# Time lag for dopant penetration through a gate oxide

A dopant enters a clean oxide of thickness $X$ from a source on one side and leaves into silicon on the other. At late times the dose that has reached the silicon follows the line

$$Q_{\text{line}}(t)=\frac{D_oC_0}{X}\left(t-t_L\right),\qquad t_L=\frac{X^2}{6D_o}.$$

The comments below supply the steps behind this line: where the 6 comes from, what "late" means, and what the perfect sink contributes.

**Premises and conventions.** The coordinate $x$ runs from the source face, $x=0$, to the silicon face, $x=X$. The thickness is constant, and the diffusivity $D_o$ is uniform and independent of concentration. There is no drift, trapping or reaction in the oxide. The concentration $C(x,t)$ obeys

$$\frac{\partial C}{\partial t}=D_o\frac{\partial^2C}{\partial x^2},\quad C(x,0)=0,\quad C(0,t)=C_0,\quad C(X,t)=0 .$$

$C_0$ is the concentration on the oxide side of the source interface. The flux $J=-D_o\,\partial C/\partial x$ counts positive towards the silicon, and $Q(t)=\int_0^tJ(X,t')\,dt'$ is a dose per area. The condition $C(X,t)=0$ is the perfect sink; comment 6 relaxes it.

## Comment 1. What the oxide holds in the steady state

**Problem.** Find the steady profile $C_s$, its flux $J_s$, the stored dose $N_s=\int_0^XC_s\,dx$ and the first moment $M_s=\int_0^XxC_s\,dx$.

**Solution.** With $\partial C/\partial t=0$ the profile is linear, and the two face values fix it:

$$C_s=C_0\left(1-\frac xX\right),\qquad J_s=\frac{D_oC_0}{X}.$$

The integrals are

$$N_s=C_0\left(X-\frac X2\right)=\frac{C_0X}{2},\qquad M_s=C_0\left(\frac{X^2}{2}-\frac{X^2}{3}\right)=\frac{C_0X^2}{6}.$$

The 6 of the time lag is already present, in the first moment and not in the stored dose. The next comment shows why the moment is the quantity that counts.

## Comment 2. Why the source flux need not be known

**Problem.** Relate $Q(t)$ to the moment $M(t)=\int_0^XxC\,dx$ at every time, without solving the diffusion equation.

**Solution.** Multiply the diffusion equation by $x$ and integrate by parts twice:

$$\frac{dM}{dt}=D_o\left[x\frac{\partial C}{\partial x}-C\right]_0^X
=D_oX\left.\frac{\partial C}{\partial x}\right|_X+D_oC_0=-XJ(X,t)+D_oC_0 .$$

The gradient at the source face is multiplied by $x=0$ and drops out. What remains is the known value $C_0$ and the wanted flux $J(X,t)$.

Now integrate over time. The maximum principle gives $0\le C\le C_0$, and $C$ tends to zero at each interior point as $t\to0$, so $M$ starts from zero. Therefore

$$Q(t)=\frac{D_oC_0}{X}\,t-\frac{M(t)}{X}.$$

This holds at every time $t>0$ under the stated premises. If $C$ approaches $C_s$, then $M\to C_0X^2/6$ and

$$Q(t)-\left(\frac{D_oC_0}{X}t-\frac{C_0X}{6}\right)\to0 .$$

Taking $D_oC_0/X$ out of the bracket turns $C_0X/6$ into the time $X^2/(6D_o)$. The approach of $C$ to $C_s$ still has to be shown.

## Comment 3. How late is "late"

**Problem.** Find the difference $Q-Q_{\text{line}}$ at any time, determine its sign, and bound it.

**Solution.** The deficit $\delta=C_s-C$ obeys the same diffusion equation, vanishes at both faces and starts as $C_s$. Its sine series is

$$\delta=\sum_{n=1}^\infty b_n\sin\frac{n\pi x}{X}\,e^{-n^2\pi^2\theta},\qquad \theta=\frac{D_ot}{X^2},$$

$$b_n=\frac2X\int_0^XC_s\sin\frac{n\pi x}{X}\,dx=\frac{2C_0}{n\pi}.$$

Each exponential decays, so $C\to C_s$. For the moment one needs

$$\int_0^Xx\sin\frac{n\pi x}{X}\,dx=\frac{(-1)^{n+1}X^2}{n\pi}.$$

Insert $M=M_s-\int_0^Xx\delta\,dx$ into the relation of comment 2:

$$Q(t)=\frac{D_oC_0}{X}t-\frac{C_0X}{6}+\frac{2C_0X}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2\theta}.$$

At $t=0$ the sum is $\pi^2/12$, the last two terms cancel, and $Q(0)=0$ as required.

The terms of the sum alternate in sign and their magnitudes decrease to zero. Such a sum lies between zero and its first term:

$$0<Q-Q_{\text{line}}<\frac{2C_0X}{\pi^2}e^{-\pi^2\theta}.$$

The true dose therefore lies above the line at every finite time. With $r=t/t_L>1$ one has $\theta=r/6$ and $Q_{\text{line}}=C_0X(r-1)/6$, so the relative excess obeys

$$\frac{Q-Q_{\text{line}}}{Q_{\text{line}}}<\frac{12}{\pi^2(r-1)}e^{-\pi^2r/6}.$$

| $t/t_L$ | bound on the relative excess (%) |
|---|---|
| 2 | 4.53 |
| 3 | 0.437 |
| 4 | 0.0563 |

"Late" thus acquires a number: choose a tolerated excess and read off the multiple of $t_L$ that guarantees it.

## Comment 4. The lag is not a dead time

**Problem.** The line crosses zero at $t=t_L$. Find the true flux into the silicon and the true dose at that instant. State what the two intercepts of the line determine.

**Solution.** Differentiate the series for $Q$ at $t>0$:

$$\frac{J(X,t)}{J_s}=1-2\sum_{n=1}^\infty(-1)^{n+1}e^{-n^2\pi^2\theta}.$$

At $t=t_L$ one has $\theta=1/6$ whatever the values of $X$, $D_o$ and $C_0$. The sum gives a flux of 61.7 % of its steady value. The dose already transmitted is

$$Q(t_L)=\frac{2C_0X}{\pi^2}\sum_{n=1}^\infty\frac{(-1)^{n+1}}{n^2}e^{-n^2\pi^2/6},$$

which equals 0.0390 in units of $C_0X$. The lag is the intercept of an extrapolated line; it does not mark the arrival of the first dopant.

Time, in units of $t_L$, runs along the axis of the figure, which shows the true dose $Q$ and the late line $Q_{\text{line}}$ for a perfect sink. Both are divided by $C_0X$, so the curves hold for any fixed $X$, $D_o$ and $C_0$. The true dose is already positive where the line crosses zero, and it approaches the line from above.

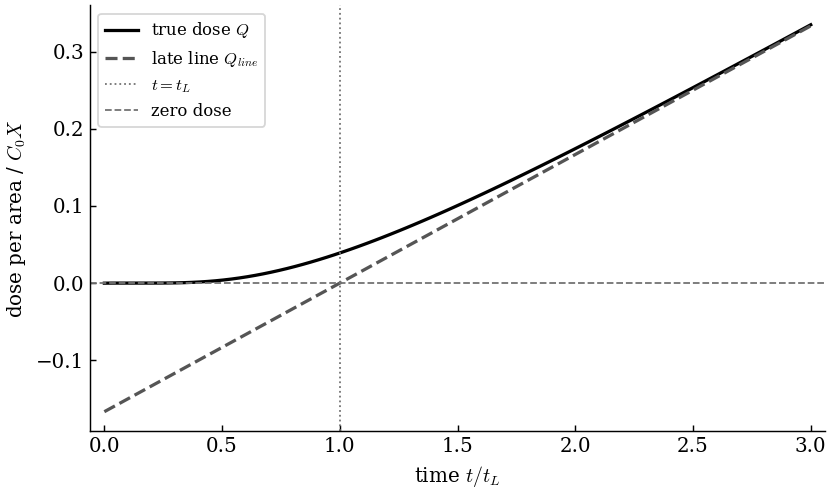

The two intercepts carry separate information. On the time axis, $t_L$ gives $D_o=X^2/(6t_L)$ without $C_0$. On the dose axis, $Q_{\text{line}}(0)=-C_0X/6$ gives $C_0$ without $D_o$. Both readings need a known $X$ and the premises above.

## Comment 5. Why one sixth, when the oxide stores one half

**Problem.** Filling the oxide takes the dose $C_0X/2$, yet the late line of the silicon is short of $C_0X/6$. Find the dose $Q_{\text{in}}(t)$ that has left the source, and account for the remainder.

**Solution.** Conservation gives $Q_{\text{in}}=Q+N$, with $N=\int_0^XC\,dx$. From the deficit series,

$$N(t)=\frac{C_0X}{2}-\frac{2C_0X}{\pi^2}\sum_{n=1}^\infty\frac{1-(-1)^n}{n^2}e^{-n^2\pi^2\theta}.$$

Add $Q(t)$. The constants combine to $\tfrac12-\tfrac16=\tfrac13$, and the coefficients in the sums to $(-1)^{n+1}-1+(-1)^n=-1$:

$$Q_{\text{in}}(t)=\frac{D_oC_0}{X}t+\frac{C_0X}{3}-\frac{2C_0X}{\pi^2}\sum_{n=1}^\infty\frac{e^{-n^2\pi^2\theta}}{n^2}.$$

Compare both doses with the steady supply $J_st$. At late times the source has delivered $C_0X/3$ more than this, and the silicon has received $C_0X/6$ less. Together they make up the stored $C_0X/2$. Charging the whole stored dose to the silicon would give the lag $X^2/(2D_o)$, three times too long for a perfect sink.

The last sum is positive, so $J_st+C_0X/3$ is an upper bound on the dose drawn from the source. Comment 7 uses it to test the premise of a fixed $C_0$.

## Comment 6. What the perfect sink contributes

**Problem.** Replace $C(X,t)=0$ by a finite transfer rate, $J(X,t)=hC(X,t)$ with constant $h>0$ and no return flux from the silicon. Find the late line.

**Solution.** Put $\ell=D_o/h$, a length. The balance of comment 2 now keeps the term with $C(X,t)=J(X,t)/h$:

$$\frac{dM}{dt}=-XJ(X,t)-D_oC(X,t)+D_oC_0=-(X+\ell)J(X,t)+D_oC_0 .$$

Hence $(X+\ell)Q=D_oC_0t-M$. In the steady state $J_s=D_oC_0/(X+\ell)$ and

$$C_s=C_0\left(1-\frac{x}{X+\ell}\right),\qquad
M_s=C_0\left(\frac{X^2}{2}-\frac{X^3}{3(X+\ell)}\right)=\frac{C_0X^2(X+3\ell)}{6(X+\ell)}.$$

The profile does approach this state. The deficit $\delta=C_s-C$ vanishes at $x=0$ and loses $h\,\delta(X,t)$ per area and time at the silicon face, so

$$\frac{d}{dt}\int_0^X\delta^2dx=-2D_o\int_0^X\left(\frac{\partial\delta}{\partial x}\right)^2dx-2h\,\delta(X,t)^2 .$$

Because $\delta(0,t)=0$, the Cauchy–Schwarz inequality gives $\delta(x,t)^2\le x\int_0^X(\partial\delta/\partial x')^2dx'$. Integration over $x$ yields $\int\delta^2dx\le\tfrac12X^2\int(\partial\delta/\partial x)^2dx$. The integral of $\delta^2$ therefore decays at least as fast as $e^{-4D_ot/X^2}$, and $M\to M_s$. The late line is

$$Q_{\text{line}}=\frac{D_oC_0}{X+\ell}\left(t-\frac{X^2}{6D_o}\,\frac{X+3\ell}{X+\ell}\right).$$

For $\ell\to0$ the perfect sink returns. As $\ell/X$ grows, the last fraction rises from 1 towards 3, since its derivative with respect to $\ell/X$ is $2/(1+\ell/X)^2>0$. A slow interface can thus reduce the slope towards zero, but it lengthens the lag by less than a factor of three.

## Comment 7. Phosphorus from n-type polysilicon

**Problem.** An n-type polysilicon film, 100 nm thick and doped with phosphorus, lies on a 4 nm gate oxide on silicon. The stack is held at 1050 °C for 1800 s in an inert ambient, with the oxide thickness constant and the temperature reached at once. The silicon is a perfect sink. The model uses these assumed parameters:

- diffusivity of phosphorus in the oxide at this temperature, $D_o=$ 10⁻¹⁶ cm²/s;
- phosphorus concentration in the polysilicon, $C_p=$ 10²⁰ cm⁻³;
- ratio of oxide-side to polysilicon-side concentration at their interface, $k=C_0/C_p=$ 0.01.

(a) Find the lag and the transmitted dose. (b) Find the longest anneal that keeps the dose within 10¹¹ cm⁻². (c) Test the premise of a fixed source. (d) Repeat the dose calculation with a diffusivity ten times smaller.

**Solution.** (a) The concentration that drives the diffusion is $C_0=kC_p=$ 1.00 × 10¹⁸ cm⁻³, not $C_p$. The lag $t_L=X^2/(6D_o)$ contains neither of them and is 267 s. The steady flux $D_oC_0/X$ is 2.50 × 10⁸ cm⁻² s⁻¹. After 1800 s the line

$$Q_{\text{line}}=\frac{D_oC_0}{X}(t-t_L)$$

gives 3.83 × 10¹¹ cm⁻². The anneal lasts 6.75 lags, and the bound of comment 3 limits the relative excess of the true dose to 3.2 × 10⁻⁶. Leaving out the lag would give 4.50 × 10¹¹ cm⁻².

(b) Set the line equal to the permitted dose $Q_{\text{lim}}$:

$$t=t_L+\frac{Q_{\text{lim}}X}{D_oC_0}.$$

This is 666.7 s. By comment 3 the true dose at that time is already above the limit, so the permitted anneal is shorter. Solving $Q(t)=Q_{\text{lim}}$ with the full series gives 661.2 s. The line errs here on the side of too much phosphorus, by 5.5 s of anneal time.

(c) By comment 5 the source has lost at most $J_st+C_0X/3$, which is 5.83 × 10¹¹ cm⁻² after 1800 s. The film initially holds $C_p$ times its thickness, or 1.00 × 10¹⁵ cm⁻². The lost fraction is at most 0.058 %, less than one part in a thousand. If the film stays uniform and $k$ is constant, $C_0$ falls by no more than this fraction, and the fixed source is consistent with the model.

(d) With the assumed value $D_o=$ 10⁻¹⁷ cm²/s the lag becomes 2670 s, longer than the anneal. The line would then give the negative dose −2.17 × 10¹⁰ cm⁻², so the full series of comment 3 is needed. It gives 4.80 × 10⁹ cm⁻².

The diffusivity has fallen by a factor of 10, the dose by a factor of 80. The steady flux accounts for the factor of 10; the rest comes from the longer lag, which places the whole anneal in the initial rise of the flux. All these doses and times belong to the model with its assumed $D_o$, $C_p$ and $k$.